\section*{Jastrow factorisation and sharp regularity: the $^3S$ state of Li$^+$ at parallel-spin coalescence}

\subsection*{Problem}

Two electrons are bound to a fixed point nucleus of charge $Z=3$, with the nonrelativistic Hamiltonian
\begin{equation}\label{eq:H}
H=-\tfrac12\Delta+V,\qquad V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1s .
\end{equation}
Here $\mathbf s=\mathbf r_1-\mathbf r_2$ and $s=|\mathbf s|$. The operators $\nabla$ and $\Delta$ act on all six coordinates $x=(\mathbf r_1,\mathbf r_2)$, and a hat marks a unit vector. In formulas, lengths are counted in Bohr radii, $a_0=0.5292$~\AA, and energies in hartrees, $E_h=27.21$~eV. A wave function has the unit $a_0^{-3}$.

Let $\psi$ be the real spatial function of the lowest $^3S$ state, with energy $E$. It is antisymmetric under exchange and invariant under rotations, so it is a function of $r_1$, $r_2$ and $s$. With $R^2=r_1^2+r_2^2$, define
\begin{equation}\label{eq:F}
F_2=-Z(r_1+r_2)+\tfrac12 s,\qquad F_3=\kappa\,\mathbf r_1\!\cdot\mathbf r_2\,\ln R^2 ,
\end{equation}
and remove these Jastrow exponents from the wave function:
\begin{equation}
\phi=e^{-F_2}\psi,\qquad \chi=e^{-F_2-F_3}\psi .
\end{equation}
A function is of class $C^{1,\alpha}$, with $0<\alpha<1$, if its first derivatives are locally H\"older continuous with exponent $\alpha$. It is of class $C^{1,1}$ if they are locally Lipschitz, which means that its second derivatives are locally bounded.

The electrons meet at a point $\mathbf P$ at the distance $P=0.5$~\AA\ from the nucleus. We pass through this coalescence along the radial line
\begin{equation}\label{eq:line}
\mathbf r_1=(P+t/2)\,\hat{\mathbf P},\qquad \mathbf r_2=(P-t/2)\,\hat{\mathbf P},\qquad |t|<2P,
\end{equation}
on which $s=|t|$.

\begin{enumerate}
\item[(a)] Derive the equation for $\phi$ and show that $\phi$ is $C^{1,\alpha}$ for every $\alpha<1$.
\item[(b)] Show that for the triplet $\phi$ is $C^{1,1}$.
\item[(c)] Find the jump $J$ of the second derivative of $\phi$ at $t=0$ in terms of the slope $w$ there. Show that no factor common to all eigenfunctions leaves $C^2$ quotients.
\item[(d)] Determine $\kappa$, and decide whether the triplet and the ground state need $F_3$.
\item[(e)] Take the assumed model function
\begin{equation}\label{eq:model}
\psi_\gamma=D\,e^{\gamma s},\qquad
D=\frac{f_{1s}(r_1)f_{2s}(r_2)-f_{2s}(r_1)f_{1s}(r_2)}{\sqrt2},
\end{equation}
with the normalised hydrogenic orbitals
\begin{equation}
f_{1s}=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr},\qquad
f_{2s}=\sqrt{\frac{Z^3}{8\pi}}\Bigl(1-\frac{Zr}{2}\Bigr)e^{-Zr/2},
\end{equation}
and with no further rescaling. For the assumed values $\gamma=0.25\,a_0^{-1}$ and $\gamma=0.5\,a_0^{-1}$, compute the slope and the jump. Evaluate the local energy $E_L=H\psi_\gamma/\psi_\gamma$ at $t=0.1$, $0.01$ and $0.001$~\AA.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Removing the Coulomb singularities}

We have $\Delta r_i=2/r_i$ and $\Delta s=4/s$, since each electron contributes $2/s$ to the latter. Hence $\tfrac12\Delta F_2=V$. Inserting $\psi=e^{F_2}\phi$ into $\Delta\psi=2(V-E)\psi$ gives
\begin{equation}
\Delta\phi+2\nabla F_2\cdot\nabla\phi+\bigl(\Delta F_2+|\nabla F_2|^2\bigr)\phi=2(V-E)\phi .
\end{equation}
The potential cancels and leaves
\begin{equation}\label{eq:phi}
\Delta\phi+2\nabla F_2\cdot\nabla\phi+\bigl(|\nabla F_2|^2+2E\bigr)\phi=0 .
\end{equation}
The gradients are $\nabla_1F_2=-Z\hat{\mathbf r}_1+\hat{\mathbf s}/2$ and $\nabla_2F_2=-Z\hat{\mathbf r}_2-\hat{\mathbf s}/2$. With $\xi=\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$,
\begin{equation}\label{eq:G}
|\nabla F_2|^2=2Z^2+\tfrac12-ZG,\qquad
G=\hat{\mathbf s}\cdot(\hat{\mathbf r}_1-\hat{\mathbf r}_2)=\frac{(r_1+r_2)(1-\xi)}{s}.
\end{equation}
All coefficients in \eqref{eq:phi} are built from constants and unit vectors, so they are bounded. By interior $L^p$ regularity for elliptic equations with bounded lower-order coefficients, the second derivatives of $\phi$ are locally in $L^p$ for every finite $p$. For $p>6$, Sobolev embedding in six dimensions gives $\phi\in C^{1,\alpha}$ with $\alpha=1-6/p$, which covers every $\alpha<1$. No symmetry was used, so this holds for each eigenfunction of \eqref{eq:H}.

\subsubsection*{(b) Bounded second derivatives for the triplet}

Sort \eqref{eq:phi} by its discontinuous unit vectors:
\begin{equation}\label{eq:sorted}
\Delta\phi=\hat{\mathbf r}_1\cdot\mathbf A_1+\hat{\mathbf r}_2\cdot\mathbf A_2+\hat{\mathbf s}\cdot\mathbf A_3+B,
\end{equation}
where
\begin{equation}
\begin{aligned}
\mathbf A_1&=Z(2\nabla_1\phi+\hat{\mathbf s}\phi), &\qquad \mathbf A_3&=-(\nabla_1-\nabla_2)\phi,\\
\mathbf A_2&=Z(2\nabla_2\phi-\hat{\mathbf s}\phi), & B&=-\bigl(2Z^2+\tfrac12+2E\bigr)\phi .
\end{aligned}
\end{equation}
Antisymmetry makes $\phi$ vanish at $s=0$, so locally $\phi=O(s)$. The derivatives of $\hat{\mathbf s}$ are $O(1/s)$, and the product $\hat{\mathbf s}\phi$ is therefore locally Lipschitz. Together with (a), this makes all $\mathbf A_k$ and $B$ H\"older continuous.

Now fix any point $x_0$ and freeze the $\mathbf A_k$ there. For a constant vector $\mathbf A$, the three-dimensional Laplacian of $r\,\mathbf r\cdot\mathbf A$ is $4\,\hat{\mathbf r}\cdot\mathbf A$. On a function of $\mathbf s$, the operator $\Delta$ acts as twice the three-dimensional Laplacian. The Laplacian of
\begin{equation}\label{eq:u}
u=\tfrac14 r_1\,\mathbf r_1\cdot\mathbf A_1(x_0)+\tfrac14 r_2\,\mathbf r_2\cdot\mathbf A_2(x_0)+\tfrac18 s\,\mathbf s\cdot\mathbf A_3(x_0)
\end{equation}
thus equals the first three terms of \eqref{eq:sorted} with frozen coefficients, and
\begin{equation}
\Delta(\phi-u)=B(x_0)+O(|x-x_0|^\alpha).
\end{equation}
The pointwise Schauder estimate states that a bounded function whose Laplacian is a constant plus $O(|x-x_0|^\alpha)$ equals a polynomial $Q$ of degree at most two plus $O(|x-x_0|^{2+\alpha})$. Hence
\begin{equation}\label{eq:expansion}
\phi=u+Q+O(|x-x_0|^{2+\alpha}),
\end{equation}
with the coefficients of $Q$ and the remainder bounded uniformly for $x_0$ in a bounded set.

Each term of $u$ is homogeneous of degree two in one three-vector and smooth where that vector is nonzero, so its second derivatives are bounded. By \eqref{eq:expansion}, $\phi$ departs from its tangent plane at $x_0$ by at most a locally uniform constant times $|x-x_0|^2$. This is equivalent to $\phi\in C^{1,1}$.

\subsubsection*{(c) The jump at parallel-spin coalescence}

Choose $x_0=(\mathbf P,\mathbf P)$ and let $\mathbf w=\tfrac12(\nabla_1-\nabla_2)\phi$ at that point. This is the gradient with respect to $\mathbf s$ at a fixed centre of the pair, and $\mathbf A_3(x_0)=-2\mathbf w$. Rotations about $\mathbf P$ leave $x_0$ unchanged, so $\mathbf w=w\hat{\mathbf P}$.

Since $P>0$, the first two terms of \eqref{eq:u} are smooth near $x_0$ and can be absorbed into $Q$ and the remainder. At a fixed centre $\phi$ is odd in $\mathbf s$, which removes the constant and quadratic parts of $Q$. What remains is
\begin{equation}\label{eq:coal}
\phi=(\mathbf w\cdot\mathbf s)\bigl(1-\tfrac14 s\bigr)+O(s^{2+\alpha}).
\end{equation}
On the line \eqref{eq:line} we have $e^{F_2}=e^{-2ZP}e^{|t|/2}$, so
\begin{equation}\label{eq:online}
\begin{aligned}
\phi&=wt-\tfrac14 w\,t|t|+O(|t|^{2+\alpha}),\\
\psi&=e^{-2ZP}\,wt\bigl(1+\tfrac14|t|\bigr)+O(|t|^{2+\alpha}).
\end{aligned}
\end{equation}
The second line is the parallel-spin cusp condition, with coefficient $1/4$. The factor $e^{F_2}$ supplies $1/2$, and $\phi$ carries the difference $-1/4$.

Define the one-sided second derivatives $\phi''(0^\pm)$ as twice the coefficient of $t^2$ on either side of $t=0$. They are $\mp w/2$. With the unit of length restored,
\begin{equation}\label{eq:jump}
J=\phi''(0^+)-\phi''(0^-)=-\frac{w}{a_0},\qquad \frac{J}{w}=-1.89\ \mbox{\AA}^{-1}.
\end{equation}
The ratio is independent of $Z$, $P$ and $E$.

We still have to show that $w\neq0$. An antisymmetric function of $r_1$, $r_2$ and $s$ vanishes on the surface $r_1=r_2$. The lowest $^3S$ state is therefore the lowest Dirichlet eigenfunction of the connected region $r_1>r_2$, and it can be chosen positive there. The boundary is smooth at $x_0$, the coefficients of \eqref{eq:phi} are bounded, and $\phi(x_0)=0$. Hopf's boundary lemma then gives a positive inward derivative, so $w>0$. Thus $J\neq0$, and $\phi$ is not $C^2$.

To see that another common factor cannot do better, take the strictly positive $^1S$ ground state $\psi_g$. By (a), $\phi_g=e^{-F_2}\psi_g$ is $C^{1,\alpha}$. It is even in $t$, so on the line $\phi_g=\phi_g(x_0)+O(|t|^{1+\alpha})$ and
\begin{equation}
\frac{\psi}{\psi_g}=\frac{\phi}{\phi_g}=\frac{wt-\tfrac14 w\,t|t|}{\phi_g(x_0)}+O(|t|^{2+\alpha}).
\end{equation}
This ratio is not $C^2$. If division by one nowhere vanishing factor turned both $\psi$ and $\psi_g$ into $C^2$ functions, their ratio would be $C^2$, a contradiction. In this sense $C^{1,1}$ is optimal for a state-independent Jastrow factor.

\subsubsection*{(d) The logarithmic factor}

Part (b) used the vanishing of $\phi$ at $s=0$. If instead $\phi\neq0$ at the three-particle coalescence $R=0$, the term $ZG\phi$ in $\Delta\phi$ needs separate treatment. The function $G$ is homogeneous of degree zero. For a hyperspherical harmonic $Y_K$ of degree $K$ in six dimensions,
\begin{equation}
\Delta(R^2Y_K)=\bigl[12-K(K+4)\bigr]Y_K .
\end{equation}
The bracket vanishes at $K=2$, so the $K=2$ part of $G$ is not the Laplacian of any function homogeneous of degree two.

The rotation-invariant harmonic quadratics are spanned by $r_1^2-r_2^2$ and $\mathbf r_1\cdot\mathbf r_2$. Since $G$ is even under exchange, its $K=2$ part is $c\,Y$ with $Y=\mathbf r_1\cdot\mathbf r_2/R^2$. To find $c$, work on the half $r_2<r_1$ of the hypersphere and set $\tau=r_2/r_1$. Up to a constant factor in the measure $d\mu$,
\begin{equation}
d\mu=\frac{\tau^2\,d\tau\,d\xi}{(1+\tau^2)^3},\qquad
Y=\frac{\tau\xi}{1+\tau^2},\qquad
G=\frac{(1+\tau)(1-\xi)}{\sqrt{1+\tau^2-2\tau\xi}} .
\end{equation}
The Legendre expansion of the inverse square root gives
\begin{equation}
\int_{-1}^{1}G\,\xi\,d\xi=-\tfrac23+\tfrac25\tau^2-\tfrac4{15}\tau^3 ,
\end{equation}
and the two integrals of the projection become
\begin{equation}
\begin{aligned}
\int GY\,d\mu&=\int_0^1\frac{\tau^3\bigl(-\tfrac23+\tfrac25\tau^2-\tfrac4{15}\tau^3\bigr)}{(1+\tau^2)^4}\,d\tau=\frac{2-\pi}{48},\\
\int Y^2\,d\mu&=\frac23\int_0^1\frac{\tau^4\,d\tau}{(1+\tau^2)^5}=\frac{\pi}{256}.
\end{aligned}
\end{equation}
Their ratio is $c=-16(\pi-2)/(3\pi)$.

Because $\mathbf r_1\cdot\mathbf r_2$ is harmonic of degree two and $\Delta\ln R^2=8/R^2$, we have $\Delta F_3=\kappa(8+8)Y=16\kappa Y$. Substituting $\phi=e^{F_3}\chi$ in \eqref{eq:phi} makes the coefficient of $\chi$ equal to $16\kappa Y-ZG$, plus a constant and terms that vanish as $R\to0$. Its $K=2$ part cancels for $16\kappa=Zc$, that is,
\begin{equation}\label{eq:kappa}
\kappa=-\frac{Z(\pi-2)}{3\pi}=-0.3634\ a_0^{-2}.
\end{equation}
The theorem of Fournais, Hoffmann-Ostenhof, Hoffmann-Ostenhof and {\O}stergaard S{\o}rensen states that with this $\kappa$ the function $\chi$ is $C^{1,1}$ for every eigenfunction of \eqref{eq:H}.

The function $F_3$ is smooth for $R>0$, and its second derivatives grow like $\ln R$ as $R\to0$. The ground state is nonzero at $R=0$, so $\phi_g=e^{F_3}\chi_g$ inherits this divergence and needs $F_3$ to reach $C^{1,1}$. For the triplet, the logarithm in the second derivatives of $\chi=e^{-F_3}\phi$ is multiplied by $\phi=O(R)$. Both $\phi$ and $\chi$ are then $C^{1,1}$, by (b) and without the theorem.

On the line \eqref{eq:line}, $F_3$ is smooth and even in $t$. Passing from $\phi$ to $\chi$ multiplies the slope and the jump by the same number,
\begin{equation}\label{eq:factor}
e^{-F_3(x_0)}=\exp\bigl[-\kappa P^2\ln(2P^2)\bigr]=1.21
\qquad\mbox{for } P=0.9449\,a_0 ,
\end{equation}
so the ratio in \eqref{eq:jump} holds for $\chi$ as well.

\subsubsection*{(e) Numbers for the model}

Put $g(r)=(1-Zr/2)e^{Zr/2}$. The determinant in \eqref{eq:model} is then
\begin{equation}
D=\frac{Z^3}{4\pi}\,e^{-Z(r_1+r_2)}\bigl[g(r_2)-g(r_1)\bigr].
\end{equation}
On the line, $\phi_\gamma=e^{-F_2}\psi_\gamma$ becomes
\begin{equation}\label{eq:phimodel}
\begin{aligned}
\phi_\gamma&=\frac{Z^3}{4\pi}\,h(t)\,e^{(\gamma-1/2)|t|},\\
h(t)&=e^{ZP/2}\Bigl[(ZP-2)\sinh\frac{Zt}{4}+\frac{Zt}{2}\cosh\frac{Zt}{4}\Bigr].
\end{aligned}
\end{equation}
The function $h$ is odd and smooth, with $h'(0)=Z^2Pe^{ZP/2}/4$. The model's slope and jump are therefore
\begin{equation}
w=\frac{Z^5P}{16\pi}\,e^{ZP/2}=18.8\ a_0^{-4},\qquad J_\gamma=(4\gamma-2)\,w .
\end{equation}
For $\gamma=1/4$ the jump is $-18.8\ a_0^{-5}$, in agreement with \eqref{eq:jump}. By \eqref{eq:factor}, the corresponding $\chi$ has the slope $22.7\ a_0^{-4}$ and the jump $-22.7\ a_0^{-5}$. For $\gamma=1/2$ the jump is zero and $\phi_\gamma$ is smooth at the coalescence.

For the local energy we use $(H-1/s)D=E_0D$, with $E_0=-5Z^2/8=-5.625\,E_h$. Together with $\Delta s=4/s$ and $|\nabla s|^2=2$, this gives
\begin{equation}
E_L=E_0-\gamma^2+\frac{1-2\gamma}{s}-\gamma\,\frac{\hat{\mathbf s}\cdot(\nabla_1-\nabla_2)D}{D}.
\end{equation}
On the line $r_1+r_2$ is constant, so for $t>0$ the last quotient is twice $h'/h$. Since $h'/h=1/t+O(t)$,
\begin{equation}\label{eq:EL}
E_L=E_0-\gamma^2+\frac{1-2\gamma}{t}-2\gamma\frac{h'}{h}
=\frac{1-4\gamma}{t}+E_0-\gamma^2+O(t).
\end{equation}
Equation \eqref{eq:phimodel} and the unexpanded form of \eqref{eq:EL} give the following values for the model.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (\AA) & $t$ ($a_0$) & $\phi_\gamma''/w$ ($a_0^{-1}$) & $E_L$ ($E_h$) & $E_L$ ($E_h$)\\
 & & $\gamma=1/4$ & $\gamma=1/4$ & $\gamma=1/2$\\
\hline
$0.1$ & $0.18897$ & $-0.231$ & $-5.730$ & $-11.3$\\
$0.01$ & $0.01890$ & $-0.471$ & $-5.692$ & $-58.8$\\
$0.001$ & $0.00189$ & $-0.497$ & $-5.688$ & $-535.1$\\
\hline
\end{tabular}
\end{center}

For $\gamma=1/4$, the ratio $\phi_\gamma''/w$ tends to $-0.5\,a_0^{-1}$ as $t\to0^+$ and has the opposite sign at negative $t$. The local energy tends to the finite value $-5.6875\,E_h=-154.8$~eV. For $\gamma=1/2$, the local energy diverges as $-E_h\,a_0/t$.

The plot below shows $\phi_\gamma''/w$ on both sides of the coalescence, for $Z=3$ and $P=0.5$~\AA. For $\gamma=1/4$ it stays bounded but drops from $0.5\,a_0^{-1}$ to $-0.5\,a_0^{-1}$ at $t=0$, which is the jump \eqref{eq:jump} of the exact triplet. For $\gamma=1/2$ it passes smoothly through zero, so the smoother quotient is the one with the divergent local energy.

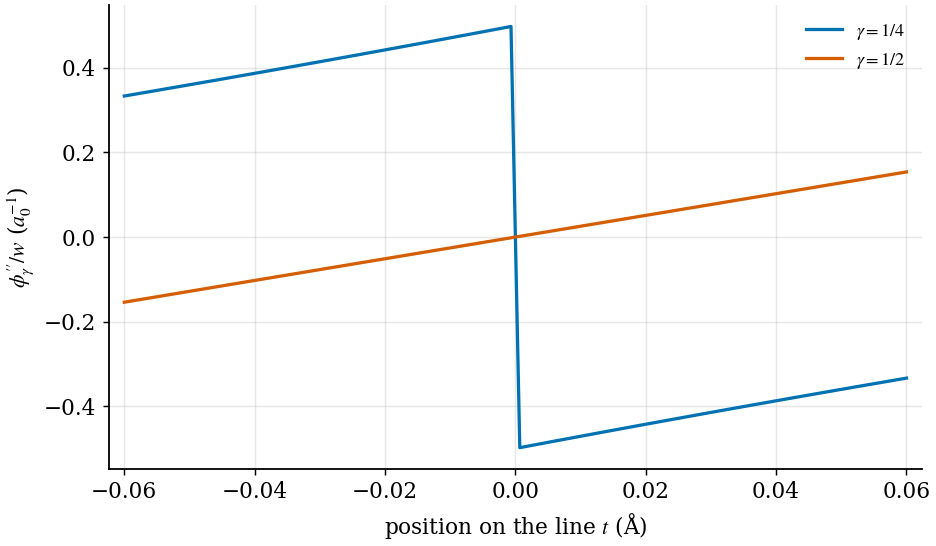

The coefficient of $1/t$ in \eqref{eq:EL} can be written as $1-4\gamma=-(1+J_\gamma/w)$. The model's local energy thus stays finite along the line through the parallel-spin coalescence if and only if its Jastrow quotient has the jump \eqref{eq:jump} in its second derivative.